# Potential energy as the limit of a collapsing level

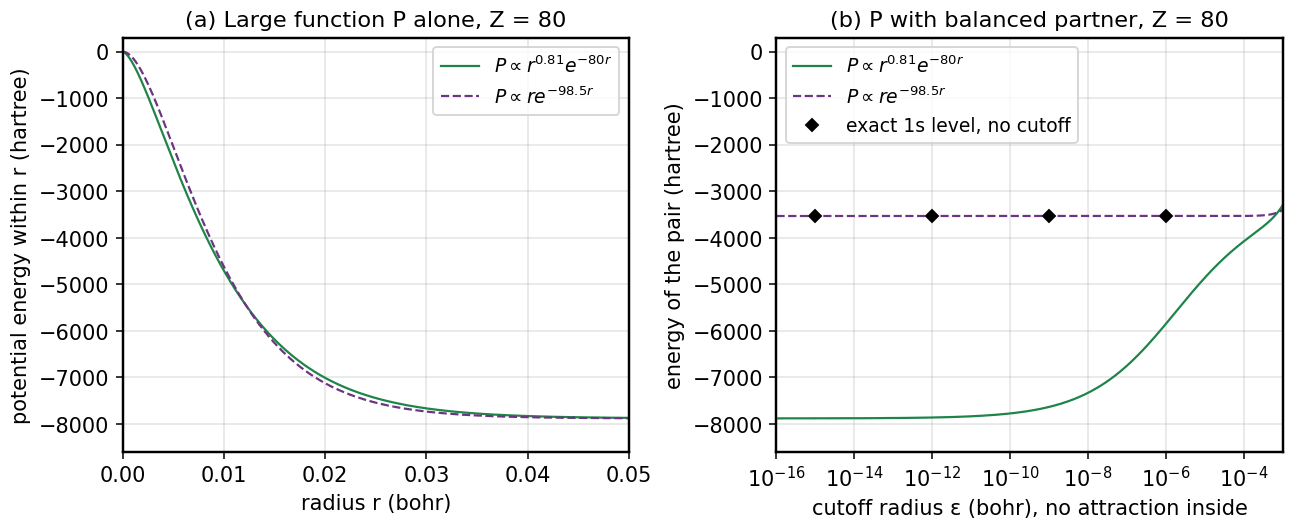

Panel (a) adds up the nuclear attraction felt by a large radial function $P$, from the centre outwards. Panel (b) shows a Dirac energy: the level obtained when the same $P$ is paired with one small function, for a single electron and a point charge $Z=80$ whose attraction is switched off inside a radius $\epsilon$. Kinetic balance fixes the small function for this $s_{1/2}$ state, in atomic units, as

$$Q=\frac{1}{2c}\left(P'-\frac{P}{r}\right).$$

Both vertical axes have the same scale. Take the height at which the curves in (a) level off and carry it across to (b). It meets the left end of the green curve, but lies far below the dashed one.

For the dashed pair, the distance between the two heights is the kinetic energy. Here $P\propto re^{-\zeta r}$ gives $Q=-\zeta P/(2c)$, so both components have the same potential energy per unit norm, and the kinetic part is

$$c\sqrt{c^2+\zeta^2}-c^2\approx 4350\ \text{hartree}$$

for $\zeta=98.5$ bohr$^{-1}$. Added to the plateau of (a), this leads to the black diamonds. The exponent was chosen as $Z/\gamma$, with $\gamma=\sqrt{1-Z^2/c^2}=0.81$, which makes the energy exact although the function is not.

The green $P$ is the exact $1s$ large function, yet its pair loses this kinetic contribution as $\epsilon$ shrinks. Panel (a) shows where the loss cannot come from. Below $10^{-4}$ bohr the green curve has barely left zero, so restoring the attraction there hardly changes the potential energy of $P$. In (b), the same change of cutoff lowers the level by thousands of hartree. The small function must be responsible.

Its behaviour at the origin shows how. With $P\sim r^{\gamma}$, the two terms in $Q$ no longer cancel, and $Q\sim r^{\gamma-1}$. The attraction integral then contains

$$\int_\epsilon \frac{Q^2}{r}\,dr\sim\int_\epsilon r^{-1.38}\,dr,$$

which grows without bound as $\epsilon\to0$. The small function sinks in energy while its coupling to $P$ stays fixed, so the upward push that it gives the level fades away.

That push can be read from (b) as the height of the green curve above its left plateau. At $\epsilon=10^{-6}$ bohr it is about 2000 hartree, less than half the kinetic energy of the dashed pair. At the left edge nothing visible remains, and the total energy has become the potential energy of $P$ alone. A variational level that settles at $\langle V\rangle$ of its large component has thus converged with respect to the cutoff, but has lost the small partner that should supply its kinetic energy.